# Tensile stress from grain growth in an attached film

## Model and conventions

Tensile stress and extension are positive. A gold film coarsens at room temperature from a grain size $d_0$ = 25 nm to an assumed $d$ = 50 nm. Its columnar grains are modelled as squares in the plane, with boundaries spaced by $d$ in both directions. Each boundary has a constant excess width $\delta>0$, assumed to be 0.05 nm: it adds $\delta$ to the stress-free length of the film across it.

The substrate fixes the film's length $L$ in both directions, while the top surface is free. The film starts stress-free and responds elastically. The total stress-free length $L_c$ of crystal, without excess widths, is conserved. Strains are kept to first order in $\delta$.

## Wrong attempt

**This attempt is wrong: its stress has the wrong sign.**

The number of boundaries along $L$ falls from $N_0=L/d_0$ to $N=L/d$. "The grains become larger, so they need more room." The stress-free length is therefore taken to rise:

$$L_f=L+\delta(N_0-N).$$

Holding this film at length $L$ would compress it:

$$\sigma_{\text{wrong}}=-M\delta\left(\frac1{d_0}-\frac1d\right),$$

where $M$ is the biaxial modulus.

## Symptom

Let $d\to\infty$, so that $N\to0$. The attempt gives $L_f=L+N_0\delta$. With no boundaries left, however, the stress-free length must be that of the crystal alone, $L_c=L-N_0\delta$. The attempt has lengthened the film by removing its excess width.

## Faulty line

The fault is "The grains become larger, so they need more room." A grain grows by taking over crystal from its neighbours. The mean grain size rises because the number of grains falls, while $L_c$ stays the same.

## Mended derivation

The initial stress-free state gives $L=L_c+N_0\delta$. After growth,

$$L_f=L_c+N\delta=L-\delta(N_0-N).$$

The film must be stretched from $L_f$ to $L$. Its elastic strain in each in-plane direction is

$$\varepsilon=\frac{L}{L_f}-1=\delta\left(\frac1{d_0}-\frac1d\right)+O(\delta^2).$$

With equal in-plane strains and a free top surface, $\sigma=M\varepsilon$, so

$$\boxed{\sigma=M\delta\left(\frac1{d_0}-\frac1d\right)}$$

For $d>d_0$ the stress is tensile. It stays below $M\delta/d_0$ and approaches this bound as $d\to\infty$.

## Size of the error

Assume that every grain has a (111) plane parallel to the substrate, and that the whole film has the stiffness of the crystal. With $K=C_{11}+2C_{12}$ and normal strain $\varepsilon_z$, zero normal stress requires

$$K(2\varepsilon+\varepsilon_z)+4C_{44}(\varepsilon_z-\varepsilon)=0.$$

The in-plane stress is then

$$\sigma=\frac{K(2\varepsilon+\varepsilon_z)-2C_{44}(\varepsilon_z-\varepsilon)}3=M\varepsilon,\qquad M=\frac{6C_{44}K}{K+4C_{44}}.$$

The room-temperature constants compiled by Blaschke are $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa. They give $M$ = 190 GPa.

| Quantity for the model film | Value (MPa) |
|---|---:|
| Correct stress | 190 |
| Wrong stress | −190 |
| Error, wrong minus correct | −381 |
| Upper bound $M\delta/d_0$ | 381 |

The error is $-2\sigma$: its magnitude is twice that of the correct stress.

The correct stress rises towards the bound $M\delta/d_0$ as the final grain size $d$ increases, while the wrong attempt gives its mirror image in compression. Both stresses are plotted against $d$ for fixed $d_0$ = 25 nm, $\delta$ = 0.05 nm and $M$ = 190 GPa, and the vertical line marks the model film at $d$ = 50 nm.

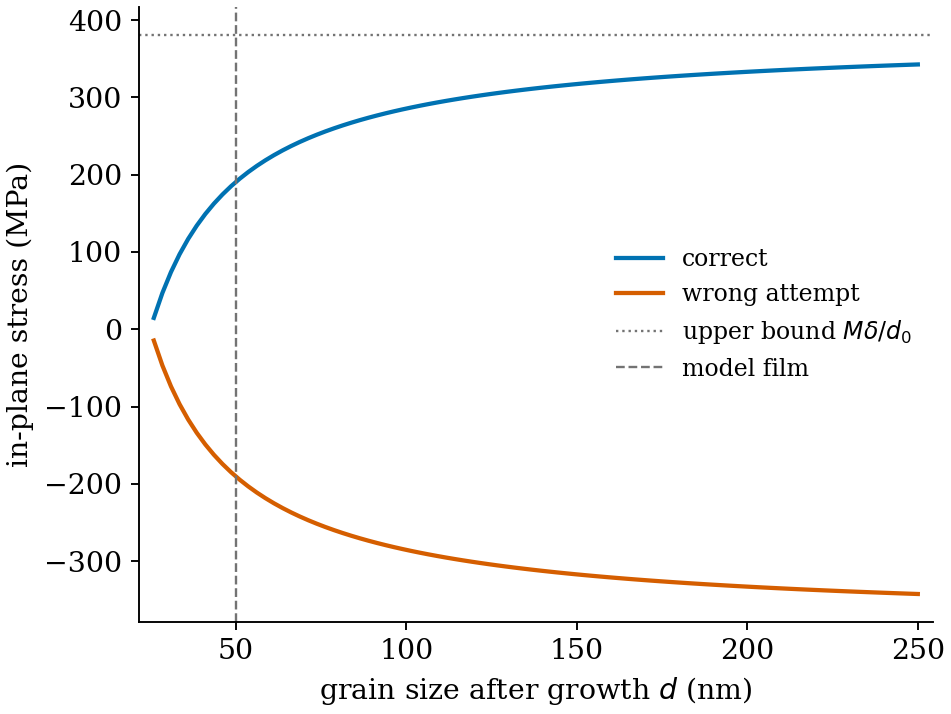

